# Stress read from a diffraction peak when the film has a linear gradient

Dear colleague,

When the stress in your film varies with depth, the peak position returns a weighted mean of it. The weight is set by absorption. For a linear profile $\sigma(z)=\sigma_0+gz$ in a film of thickness $t$, probed with a signal that decays as $e^{-z/\tau}$, the mean is

$$
\sigma_m=\sigma_0+g\left[\tau-\frac{t}{e^{t/\tau}-1}\right].
$$

Below I derive this from the path of the beam to the stress you report, and then put in numbers for a 500 nm tungsten film.

## Conventions and premises

The depth $z$ is measured from the free surface into the film, so $0\le z\le t$. Tensile stress is positive. The gradient $g$ is positive when the stress becomes more tensile with depth.

1. **Beam.** Incident and diffracted rays lie in one plane with the surface normal. They make the angles $\alpha$ and $\beta$ with the surface. Refraction is left out, and both rays are attenuated with the same linear coefficient $\mu$. The whole footprint lies on the film, and the detector accepts the signal from all of it.
2. **Diffraction.** Scattering is kinematic: each grain scatters once, and the intensities of different grains add. The substrate adds nothing to the peak, and the background has been subtracted.
3. **Film.** Grain density, texture, stress-free lattice spacing $d_0$ and intrinsic peak shape do not depend on depth.
4. **Mechanics.** The film is elastically isotropic, with Young's modulus $E$ and Poisson ratio $\nu$. Stress depends on $z$ alone and is equal in all in-plane directions. No body forces act.
5. **Small strain.** Terms of second order in strain are dropped. The decay length and the elastic factor defined below are taken at the unstrained peak position and held constant across the peak.

## Step 1: how much each layer contributes

A beam of cross-section $A$ illuminates the area $A/\sin\alpha$. A layer between $z$ and $z+dz$ therefore has the illuminated volume $A\,dz/\sin\alpha$, which is the same at every depth.

To reach the layer, a ray travels the distance $z/\sin\alpha$; to leave the film, it travels $z/\sin\beta$. By the Beer–Lambert law the layer's contribution is proportional to

$$
e^{-\mu z/\sin\alpha}\,e^{-\mu z/\sin\beta}\,dz=e^{-z/\tau}\,dz,
\qquad
\frac1\tau=\mu\left(\frac1{\sin\alpha}+\frac1{\sin\beta}\right). \tag{1}
$$

Dividing by the sum over all layers gives a normalised weight. Since $\int_0^t e^{-z/\tau}dz=\tau(1-e^{-t/\tau})$,

$$
w(z)=\frac{e^{-z/\tau}}{\tau\,(1-e^{-t/\tau})},\qquad \int_0^t w(z)\,dz=1. \tag{2}
$$

## Step 2: the peak centroid is a weighted mean

Let $x=2\theta$ be the deflection angle and $X(z)$ the centre of the peak from depth $z$. Let $p$ be the intrinsic peak shape, with unit area, a finite first absolute moment and zero mean. The recorded peak, scaled to unit area, is

$$
I(x)=\int_0^t w(z)\,p\bigl(x-X(z)\bigr)\,dz .
$$

Its centroid follows by exchanging the order of integration, which the finite first moment permits for bounded $X(z)$:

$$
\bar x=\int x\,I(x)\,dx=\int_0^t w(z)\left[\int x\,p\bigl(x-X(z)\bigr)dx\right]dz=\int_0^t w(z)\,X(z)\,dz. \tag{3}
$$

The inner integral equals $X(z)$ because $p$ has unit area and zero mean. The position you must read is therefore the centroid: equation (3) has been derived for that quantity.

## Step 3: from peak position to strain

Bragg's law, $2d\sin\theta=\lambda$, is differentiated at fixed wavelength:

$$
\delta d\,\sin\theta_0+d_0\cos\theta_0\,\delta\theta=0 .
$$

With the strain $\varepsilon=\delta d/d_0$ along the scattering vector, and $x_0=2\theta_0$ for the unstrained film, this becomes

$$
X(z)-x_0=-2\tan\theta_0\;\varepsilon(z), \tag{4}
$$

with angles in radians. Inserting (4) into (3) gives

$$
\bar x-x_0=-2\tan\theta_0\;\bar\varepsilon,\qquad \bar\varepsilon=\int_0^t w(z)\,\varepsilon(z)\,dz. \tag{5}
$$

## Step 4: from strain to stress

Let axes 1 and 2 lie in the film plane and axis 3 along its normal. Because stress depends on $z$ alone, equilibrium requires $d\sigma_{i3}/dz=0$ for $i=1,2,3$. The free surface has $\sigma_{i3}=0$, so these components vanish at every depth. What remains is $\sigma_{11}=\sigma_{22}=\sigma(z)$, and equilibrium places no restriction on the form of $\sigma(z)$. Hooke's law gives

$$
\varepsilon_{11}=\varepsilon_{22}=\frac{1-\nu}{E}\,\sigma,\qquad \varepsilon_{33}=-\frac{2\nu}{E}\,\sigma .
$$

The direction in which the peak measures strain follows from the unit vectors of the two rays, $(\cos\alpha,-\sin\alpha)$ going in and $(\cos\beta,\sin\beta)$ coming out. Their difference is

$$
(\cos\beta-\cos\alpha,\;\sin\beta+\sin\alpha)
=2\sin\frac{\alpha+\beta}{2}\left(-\sin\frac{\beta-\alpha}{2},\;\cos\frac{\beta-\alpha}{2}\right).
$$

The deflection is $\alpha+\beta=2\theta_0$. The scattering vector is thus tilted from the surface normal by

$$
\psi=\frac{\beta-\alpha}{2}=\theta_0-\alpha .
$$

The strain along it is $\varepsilon=\varepsilon_{11}\sin^2\psi+\varepsilon_{33}\cos^2\psi$, or

$$
\varepsilon(z)=K\,\sigma(z),\qquad K=\frac{(1+\nu)\sin^2\psi-2\nu}{E}. \tag{6}
$$

The factor $K$ does not depend on depth, so it comes out of the integral in (5). Provided $K\ne0$, the stress you obtain by dividing the measured strain by $K$ is

$$
\sigma_m=\frac{\bar\varepsilon}{K}=\int_0^t w(z)\,\sigma(z)\,dz. \tag{7}
$$

## Step 5: the linear profile

With $\sigma(z)=\sigma_0+gz$, equation (7) and the normalisation of $w$ give

$$
\sigma_m=\sigma_0+g\,\langle z\rangle,\qquad \langle z\rangle=\int_0^t z\,w(z)\,dz. \tag{8}
$$

The measured stress is therefore the local stress at the depth $\langle z\rangle$. Integration by parts yields

$$
\int_0^t z\,e^{-z/\tau}dz=\Bigl[-\tau z\,e^{-z/\tau}\Bigr]_0^t+\tau\int_0^t e^{-z/\tau}dz
=-\tau t\,e^{-t/\tau}+\tau^2\bigl(1-e^{-t/\tau}\bigr).
$$

Division by $\tau(1-e^{-t/\tau})$, followed by multiplying the numerator and denominator of the remaining fraction by $e^{t/\tau}$, gives

$$
\langle z\rangle=\tau-\frac{t\,e^{-t/\tau}}{1-e^{-t/\tau}}=\tau-\frac{t}{e^{t/\tau}-1}. \tag{9}
$$

Equations (8) and (9) are the result stated at the start.

## Step 6: limits and the direction of the bias

Put $u=t/\tau$. Then $\langle z\rangle/t=1/u-1/(e^u-1)$. For small $u$,

$$
\frac1{e^u-1}=\frac1u\,\frac1{1+u/2+u^2/6+O(u^3)}=\frac1u-\frac12+\frac{u}{12}+O(u^2),
$$

and hence

$$
\langle z\rangle=\frac t2-\frac{t^2}{12\,\tau}+\dots,\qquad \sigma_m\to\sigma_0+\frac{g\,t}{2}\quad(t/\tau\to0). \tag{10}
$$

This limit is the plain thickness average. For large $u$, write $\langle z\rangle/\tau=1-u/(e^u-1)$. The last term vanishes as $u\to\infty$, so

$$
\sigma_m\to\sigma_0+g\,\tau\quad(t\to\infty\ \text{at fixed}\ \tau). \tag{11}
$$

Between the limits, $\langle z\rangle$ grows steadily with $\tau$. To see this, set $b=1/\tau$ and $Z(b)=\int_0^t e^{-bz}dz$, so that $\langle z\rangle=-Z'/Z$. Differentiating once more,

$$
\frac{d\langle z\rangle}{db}=-\frac{Z''}{Z}+\left(\frac{Z'}{Z}\right)^2=-\bigl(\langle z^2\rangle-\langle z\rangle^2\bigr),
\qquad
\frac{d\langle z\rangle}{d\tau}=\frac{\langle z^2\rangle-\langle z\rangle^2}{\tau^2}>0 .
$$

The variance is positive because $w$ is positive over the whole film. Since $\langle z\rangle$ rises towards $t/2$ as $\tau\to\infty$, it stays below $t/2$ at finite $\tau$. Equation (9) also shows that it stays below $\tau$. Both limiting formulas therefore place the effective depth too deep at any finite $t/\tau$. Relative to the thickness average, your reading is displaced by $-g(t/2-\langle z\rangle)$, towards the stress at the surface.

The same monotonic growth lets you recover the gradient. Take two incidence angles with different $\tau$, and convert each strain with its own $K$. The two depths $\langle z\rangle_1$ and $\langle z\rangle_2$ then differ, and (8) gives

$$
g=\frac{\sigma_{m,1}-\sigma_{m,2}}{\langle z\rangle_1-\langle z\rangle_2},\qquad \sigma_0=\sigma_{m,1}-g\,\langle z\rangle_1 .
$$

## Numerical illustration: a tungsten film at grazing incidence

**Elastic constants.** I give the film the room-temperature bulk constants of tungsten compiled by Blaschke: $C_{11}$ = 522.39 GPa, $C_{12}$ = 204.37 GPa and $C_{44}$ = 160.58 GPa. The ratio $2C_{44}/(C_{11}-C_{12})$, which equals 1 for an isotropic solid, is 1.010. The model sets it to 1 and keeps $C_{11}$ and $C_{12}$.

Under uniaxial stress along axis 1, the condition of zero lateral stress is $C_{12}\varepsilon_{11}+(C_{11}+C_{12})\varepsilon_{22}=0$. This gives

$$
\nu=-\frac{\varepsilon_{22}}{\varepsilon_{11}}=\frac{C_{12}}{C_{11}+C_{12}},\qquad E=\frac{\sigma_{11}}{\varepsilon_{11}}=C_{11}-2\nu C_{12}.
$$

The values are $\nu$ = 0.281 and $E$ = 407 GPa.

**Beam.** The film thickness is 500 nm and the incidence angle 5°. I assume an unstrained deflection of 40° and an attenuation coefficient of 3000 cm⁻¹. The exit angle is then 35° and the tilt $\psi$ is 15°. Equation (1) gives $\tau$ = 252 nm, so $t/\tau$ = 1.98.

**Stress profile.** I assume $\sigma_0$ = −2 GPa at the surface and $g$ = 0.003 GPa/nm. The stress at the bottom of the film is −0.500 GPa.

Equations (8) and (9) then give the following values for this model film:

| Quantity | Value |
|---|---|
| Effective depth $\langle z\rangle$ | 172 nm |
| Measured mean $\sigma_m$ | −1.48 GPa |
| Thickness average $\sigma_0+gt/2$ | −1.25 GPa |
| Thick-film formula $\sigma_0+g\tau$ | −1.24 GPa |

The measured mean is more compressive than either limiting formula predicts, as it must be for positive $g$, because $\langle z\rangle$ is smaller than both $t/2$ and $\tau$.

The plot below shows the measured mean and both limiting formulas against the incidence angle $\alpha$, with the film thickness held at 500 nm, the deflection at 40°, the attenuation coefficient at 3000 cm⁻¹, and the stress profile at $\sigma_0$ = −2 GPa and $g$ = 0.003 GPa/nm. At small angles $\sigma_m$ follows the thick-film formula; as the angle grows it bends away and moves towards the thickness average, but stays more compressive than both.

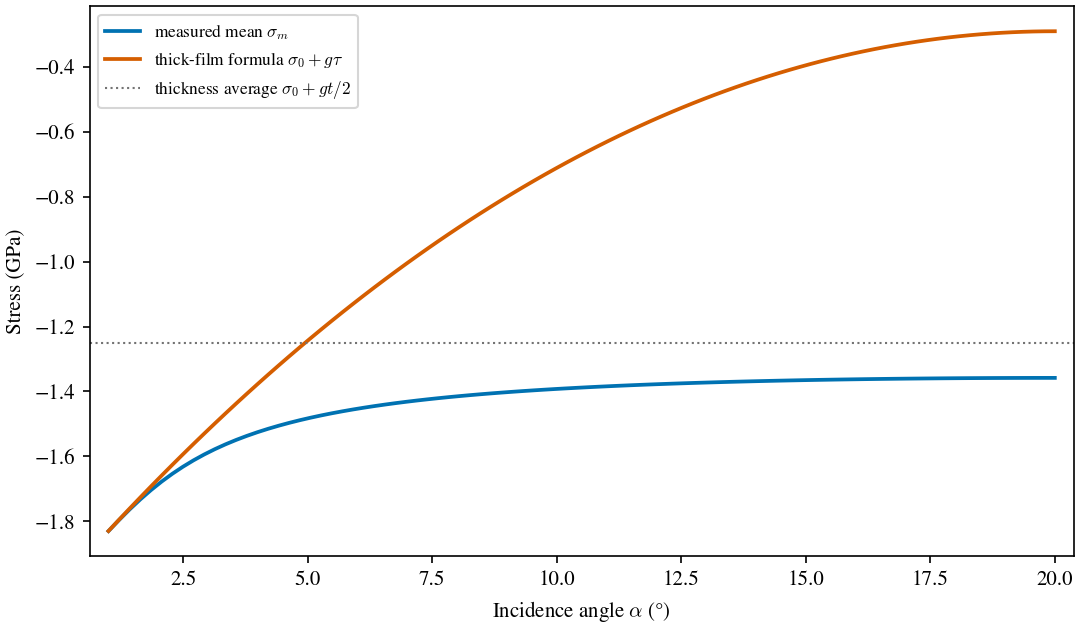

On your detector this appears as follows. Equation (6) gives $K$ = −0.00117 GPa⁻¹, so the mean strain along the scattering vector is 0.00173. By (5), the centroid moves by −0.0723° in $2\theta$. Dividing the strain by $K$ returns −1.48 GPa, which is the film's local stress at a depth of 172 nm.